Dear Clara,

Silver that moves to the surface of a Cu–Ag particle comes out of that particle's core, so the core is depleted as the surface fills. The six problems below turn this into a formula for the silver content of the surface. They apply it first to a wiring film and then to your 3 nm particles.

These are the conventions and premises.

• A fraction D of all lattice sites, with 0 < D < 1, belongs to the surface, and the rest belongs to the core. Every site holds one atom, Cu or Ag.
• x_s is the fraction of surface sites held by Ag, x_c the fraction of core sites held by Ag, and x₀ the Ag fraction of the whole, with 0 < x₀ < 1.
• Within each region all sites are equivalent and the atoms mix at random. The site energies and D do not depend on composition, and the core stays a single solution.
• Temperature T and pressure are fixed. The counting runs over a large collection of identical particles in common equilibrium, or over one film of large area, so that Stirling's formula applies to the site numbers.
• R is the gas constant and ln the natural logarithm.

PROBLEM 1. The silver balance

Relate x_s, x_c and x₀, and find the range open to x_s.

Solution. Per mole of sites, the surface holds D x_s moles of Ag and the core holds (1 − D) x_c. Their sum is the total:

x₀ = D x_s + (1 − D) x_c, or x_c = (x₀ − D x_s)/(1 − D).

The condition x_c ≥ 0 gives x_s ≤ x₀/D, and x_c ≤ 1 gives x_s ≥ (x₀ − 1 + D)/D. Since x_s itself lies between 0 and 1,

max[0, (x₀ − 1 + D)/D] ≤ x_s ≤ min[1, x₀/D].

If x₀ < D, the silver present cannot fill the surface, however strongly it is attracted there.

PROBLEM 2. The equilibrium condition

Let g(Ag,s), g(Cu,s), g(Ag,c) and g(Cu,c) be the molar Gibbs energies of the two kinds of atom on surface and core sites, without the entropy of mixing. Define the segregation energy as that of exchanging a core Ag atom with a surface Cu atom:

ΔG_seg = [g(Ag,s) − g(Cu,s)] − [g(Ag,c) − g(Cu,c)].

A negative value favours Ag at the surface. Find the equilibrium condition at fixed x₀.

Solution. With m(x) = x ln x + (1 − x) ln(1 − x), the Gibbs energy per mole of sites is

G = D [x_s g(Ag,s) + (1 − x_s) g(Cu,s)] + (1 − D) [x_c g(Ag,c) + (1 − x_c) g(Cu,c)] + RT [D m(x_s) + (1 − D) m(x_c)].

The balance gives dx_c/dx_s = −D/(1 − D), and m′(x) = ln[x/(1 − x)]. Hence

dG/dx_s = D { ΔG_seg + RT ln[x_s/(1 − x_s)] − RT ln[x_c/(1 − x_c)] }.

A second differentiation gives

d²G/dx_s² = D RT { 1/[x_s(1 − x_s)] + D/[(1 − D) x_c(1 − x_c)] } > 0.

At the lower end of the range from Problem 1, x_s → 0 or x_c → 1, and the slope tends to −∞. At the upper end, x_s → 1 or x_c → 0, and the slope tends to +∞. So G has one minimum, inside the range, where the slope vanishes:

x_s/(1 − x_s) = K x_c/(1 − x_c), with K = exp(−ΔG_seg/RT).

This is the Langmuir–McLean relation. The finite reservoir enters through x_c, which is now tied to x_s by the balance.

PROBLEM 3. The quadratic and its root

Eliminate x_c and solve for x_s.

Solution. Cross-multiplication gives x_s(1 − x_c) = K x_c(1 − x_s). Insert x_c from the balance and multiply by 1 − D:

x_s(1 − D − x₀ + D x_s) = K (x₀ − D x_s)(1 − x_s).

Collecting powers of x_s gives

D(K − 1) x_s² − b x_s + K x₀ = 0, with b = 1 + (K − 1)(D + x₀).

Call the left side f(x_s). Then f(0) = K x₀ > 0 and f(1) = x₀ − 1 < 0. For K > 1 the parabola opens upwards, so one root lies between 0 and 1 and the other above 1. For K < 1 it opens downwards, and the other root is negative. The minimum from Problem 2 satisfies the quadratic and lies between 0 and 1, so it is the root found there. In both cases this is the root with the minus sign before the square root:

x_s = (b − S)/[2(K − 1)D], with S = √[b² − 4(K − 1)K D x₀].

Multiplying numerator and denominator by b + S gives a form that also covers K = 1:

x_s = 2x₀K/(b + S).

At K = 1 we have b = S = 1, and x_s = x₀: there is no segregation.

PROBLEM 4. Three limits

Find x_s for (a) little silver, (b) a large core and (c) strong segregation.

Solution. (a) Rearrange the quadratic as

x_s [1 + D(K − 1) + (K − 1)(x₀ − D x_s)] = K x₀.

Let x₀ → 0 at fixed K and D. Since x_s ≤ x₀/D, the last term in the bracket vanishes, and to leading order

x_s = K x₀/[1 + D(K − 1)].

The term dropped equals (K − 1)(1 − D)x_c, which is positive for K > 1. For K > 1 the dilute formula therefore lies above the full solution at any x₀.

(b) Let D → 0 at fixed K and x₀. Then b and S both tend to 1 + (K − 1)x₀, and

x_s = K x₀/[1 + (K − 1)x₀].

This is the Langmuir–McLean relation with x_c = x₀, the case of an undepleted core.

(c) Let K → ∞ at fixed D and x₀. Then b/K → D + x₀ and S/K → √[(D + x₀)² − 4x₀D] = |D − x₀|, so

x_s → 2x₀/(D + x₀ + |D − x₀|) = min(1, x₀/D).

Strong segregation thus reaches the upper bound of Problem 1.

PROBLEM 5. A wiring film

A Cu–Ag wiring film is 3 nm thick, has two free faces and contains an Ag fraction x₀ = 0.1. It is equilibrated at 600 K. Take an assumed surface-layer thickness d = 0.25 nm, an assumed ΔG_seg = −20 kJ/mol, and the same number of sites per volume in surface and core. Find x_s and x_c.

Solution. Two layers of thickness d in a film of thickness t give D = 2(d/t) = 0.167. The segregation factor is K = exp(−ΔG_seg/RT) = 55.1. The root of Problem 3 and the balance then give

x_s = 0.508, x_c = 0.0184.

The bound x₀/D is 0.600, and the dilute formula gives 0.550. An undepleted core would give x_s = 0.860. In this model film, depletion of the core therefore lowers the silver content of the surface markedly, although the segregation energy is unchanged.

PROBLEM 6. Your particles

Now take spherical Cu–Ag particles of diameter a = 3 nm, with the same x₀, T and assumed values of d and ΔG_seg.
(a) Find x_s and x_c.
(b) Which x₀ makes half of the surface atoms Ag?
(c) You read x_s with an uncertainty of ±0.002 and deduce ΔG_seg from it, with T, D and x₀ known. What uncertainty does ΔG_seg inherit?

Solution. (a) The core is a sphere of radius a/2 − d, so

D = 1 − [1 − 2(d/a)]³ = 0.421.

This is more than twice the value for the film of equal thickness. With K = 55.1 as before,

x_s = 0.230, x_c = 0.00539.

The results compare as follows:

Full solution: x_s = 0.230
Dilute formula: x_s = 0.232
Upper bound x₀/D: 0.237
Undepleted core: x_s = 0.860

The surface holds a fraction D x_s/x₀ = 0.969 of all the silver. The undepleted-core formula overstates x_s by a factor of 3.74. In this model the surface composition is set mainly by the supply of silver: even K → ∞ would raise x_s only to 0.237.

(b) For x_s = 1/2 the Langmuir–McLean relation gives x_c = 1/(1 + K). The balance then gives

x₀ = D/2 + (1 − D)/(1 + K) = 0.221.

The first term is the silver on the surface, and the second is the silver that must remain in the core to hold it there.

(c) Write ln K = ln[x_s/(1 − x_s)] − ln[x_c/(1 − x_c)] and differentiate with the balance in force:

d(ln K)/dx_s = 1/[x_s(1 − x_s)] + D/[(1 − D) x_c(1 − x_c)] = 141.

Since ΔG_seg = −RT ln K, an uncertainty δx_s gives, to first order,

δ(ΔG_seg) = RT |d(ln K)/dx_s| δx_s = 1.41 kJ/mol.

For an undepleted core x_c is fixed at x₀, and the second term is absent. The same K and the same δx_s would then give 0.0827 kJ/mol. The difference comes from the small x_c in the denominator: near the supply limit, a small change in x_s is a large relative change in what remains in the core.

The particle of diameter 3 nm, the film of thickness 3 nm and an undepleted core are compared here by their x_s as a function of ΔG_seg, with x₀ = 0.1, T = 600 K and d = 0.25 nm held fixed. As ΔG_seg becomes more negative, the particle's curve flattens early, just below its supply limit x₀/D. At the assumed −20 kJ/mol it is nearly level, while the curve for the undepleted core is still clearly changing.

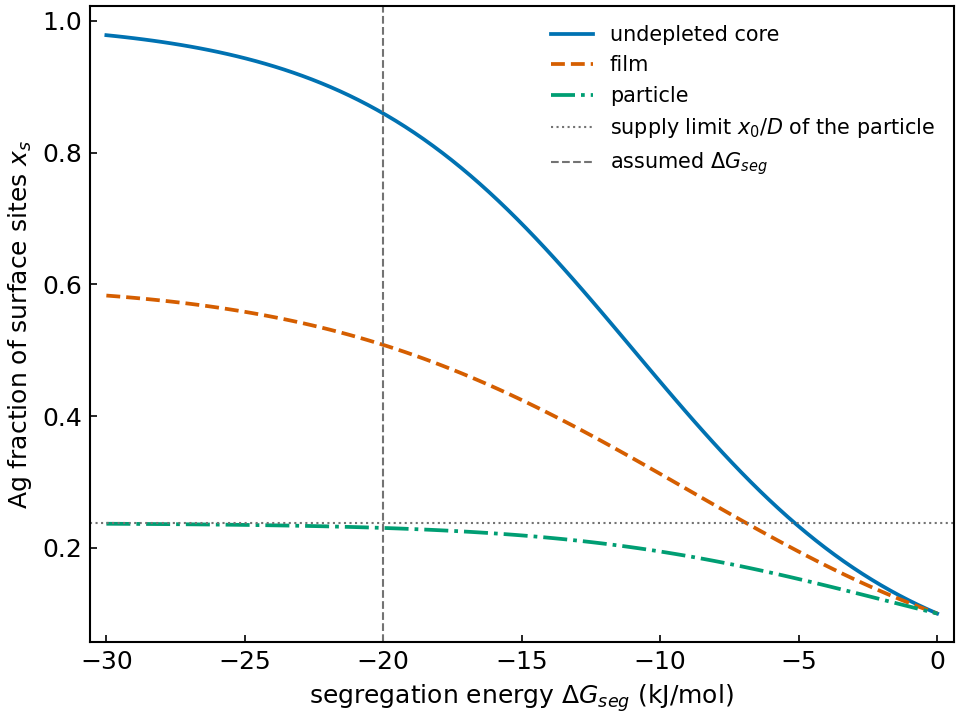

For the model particle, a reading of x_s is thus a good measure of the silver supply per surface site, x₀/D, and a much weaker measure of the segregation energy than the same reading over an undepleted core.